# SSH chain: how do state distance and Bargmann phase respond to a hopping or a staggered potential?

**Question.** I model a dimerised row of dangling-bond orbitals on a silicon surface as a Su–Schrieffer–Heeger (SSH) chain. There is one orbital on each of the sites A and B of a cell of length $a$. All energies here are assumed model parameters: hopping $t_1=$ 0.15 eV inside the cell and $t_2=$ 0.10 eV between cells.

I take the lower-band states $|1\rangle,|2\rangle,|3\rangle$ at $ka=0,\ 5\pi/6,\ 7\pi/6$. What happens to the distance $s=\arccos|\langle2|3\rangle|$ and to the phase $\Phi=\arg\langle1|2\rangle\langle2|3\rangle\langle3|1\rangle$ if I change one thing at a time?

- **A:** lower $t_1$ to 0.12 eV.
- **B:** lower $t_1$ to 0.05 eV, which restores the original gap at $ka=\pi$.
- **C:** add on-site energies $+m$ on A and $-m$ on B, with $m=$ 0.03 eV.
- **D:** as C, with $m$ reversed.

Does an equal gap in B mean an equal distance?

---

**Answer.** No. A and B both increase $s$, and B also switches $\Phi$ from 0 to $\pi$. C and D reduce $s$ equally and give opposite phases.

## The geometry

Attach Bloch phases to cells, so that both orbitals of a cell carry the same phase. Then $H=\mathbf d\cdot\boldsymbol\sigma$ with

$$\mathbf d=(t_1+t_2\cos ka,\ t_2\sin ka,\ m).$$

The lower band has Bloch vector $\mathbf n=-\mathbf d/|\mathbf d|$ and projector $P=(1+\mathbf n\cdot\boldsymbol\sigma)/2$. Taking traces of products of projectors gives

$$|\langle2|3\rangle|^2=\frac{1+\mathbf n_2\cdot\mathbf n_3}{2},$$

$$\langle1|2\rangle\langle2|3\rangle\langle3|1\rangle=\frac{1+\mathbf n_1\cdot\mathbf n_2+\mathbf n_2\cdot\mathbf n_3+\mathbf n_3\cdot\mathbf n_1+i\,\mathbf n_1\cdot(\mathbf n_2\times\mathbf n_3)}{4}.$$

So $s$ is half the angle between $\mathbf n_2$ and $\mathbf n_3$. For infinitesimally close normalised states this becomes

$$ds^2=\langle d\psi|d\psi\rangle-|\langle\psi|d\psi\rangle|^2=\tfrac14|d\mathbf n|^2.$$

If no two states are orthogonal, the Van Oosterom–Strackee formula gives $\Phi=\Omega/2$ modulo $2\pi$. Here $\Omega$ is the solid angle of the triangle with the shorter great-circle arcs as sides, positive when $1\to2\to3$ runs anticlockwise seen from outside.

With $\delta=\pi/6$, define

$$X=t_1-t_2\cos\delta,\qquad Y=t_2\sin\delta,\qquad S=t_1+t_2.$$

The three vectors are then $\mathbf d_1=(S,0,m)$ and $\mathbf d_{2,3}=(X,\pm Y,m)$.

## Reasoning first

**Distance.** Vectors 2 and 3 share a component of length $\sqrt{X^2+m^2}$ and differ by the sign of $Y$. Hence

$$\tan s=\frac{Y}{\sqrt{X^2+m^2}}.$$

A and B shrink $|X|$, so $s$ rises: $\tan s$ grows by factors of 1.90 and 1.73. C and D lengthen the shared component, so $s$ falls: $\tan s$ is multiplied by 0.904 for either sign of $m$.

**Phase at $m=0$.** All three vectors lie on the equator.

- For $X>0$ they fit in an open half circle. The triangle encloses no area, and $\Phi=0$. This covers the original chain and A.
- For $X<0$ vector 1 points opposite to the shared component of 2 and 3. The sides run once round the equator and enclose a hemisphere, so $\Phi=\pi$. This is B.

**Phase at $m>0$.** The lower-band vectors move south of the equator. Since $\sqrt{X^2+Y^2}<S$, vector 1 stays nearest the equator, with 2 to its south-east and 3 to its south-west. That circuit is clockwise, so $\Phi<0$ in C. Reversing $m$ mirrors the triangle and gives $\Phi>0$ in D.

## Then the calculation

Let $D_1=\sqrt{S^2+m^2}$ and $D=\sqrt{X^2+Y^2+m^2}$. Inserting the vectors and dropping a positive factor gives

$$\Phi=\arg\left[D_1(X^2+m^2)+D(SX+m^2)-iYm(S-X)\right].$$

For $X>0$, the first order in $m$ is

$$\Phi\approx-\frac{Y(S-X)}{SX\left(X+\sqrt{X^2+Y^2}\right)}\,m,$$

which estimates −0.123 rad for C. The full expressions give:

| Case | $s$ (rad) | Change in $s$ (rad) | $\Phi$ (rad) |
|---|---:|---:|---:|
| Original | 0.668 | 0 | 0 |
| A | 0.982 | 0.314 | 0 |
| B | 0.939 | 0.271 | $\pi$ |
| C | 0.619 | −0.0485 | −0.104 |
| D | 0.619 | −0.0485 | 0.104 |

## Why the equal gap misleads

At $ka=\pi$ the derivative of $\mathbf d$ is perpendicular to $\mathbf d$, so the metric gives

$$\left.\frac{ds}{d(ka)}\right|_{ka=\pi}=\frac{t_2}{E_g},\qquad E_g=2\sqrt{(t_1-t_2)^2+m^2}.$$

The original chain and B both have $E_g=$ 0.100 eV and the same $t_2$, hence the same *local* metric there. Your states 2 and 3 are a finite step apart, and their distance depends on $|X|$, which differs between the two chains.

The phase switch at $m=0$ also follows $X$. It occurs at $t_1=t_2\cos\delta=$ 0.0866 eV, where $s=\pi/2$: states 2 and 3 are orthogonal, the triple product of overlaps vanishes, and $\Phi$ is undefined. The gap closes at a different value, $t_1=t_2$.

The distance formula $\tan s=Y/|X|$ at $m=0$ is plotted against $t_1$, with $t_2=$ 0.10 eV and states 2 and 3 held at $ka=5\pi/6$ and $7\pi/6$. The curve peaks and is symmetric about $t_1=t_2\cos\delta$, not about the gap closing at $t_1=t_2$. The original chain and B lie equally far from the gap closing but not from the peak, so their distances differ.

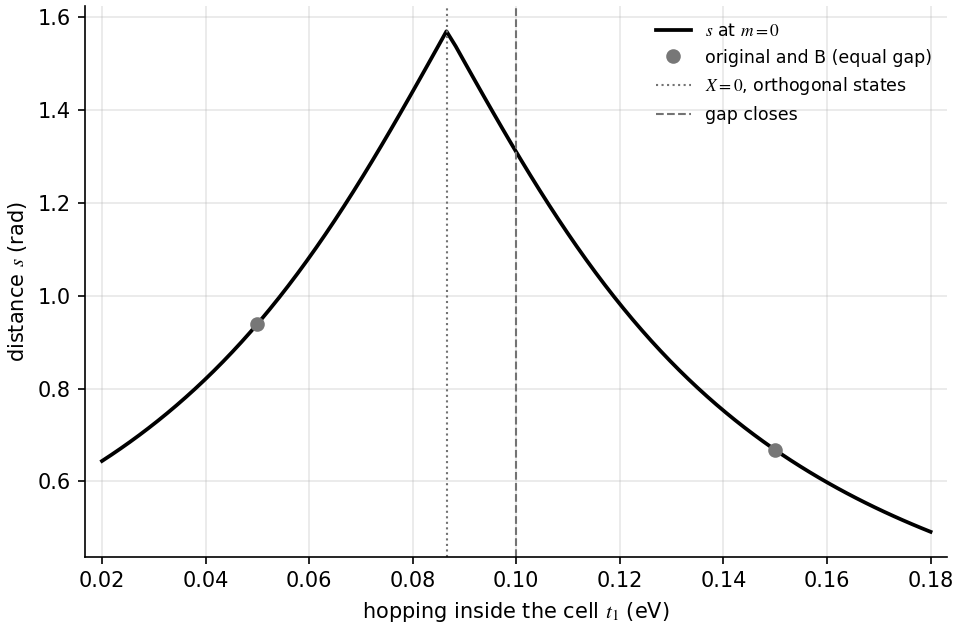

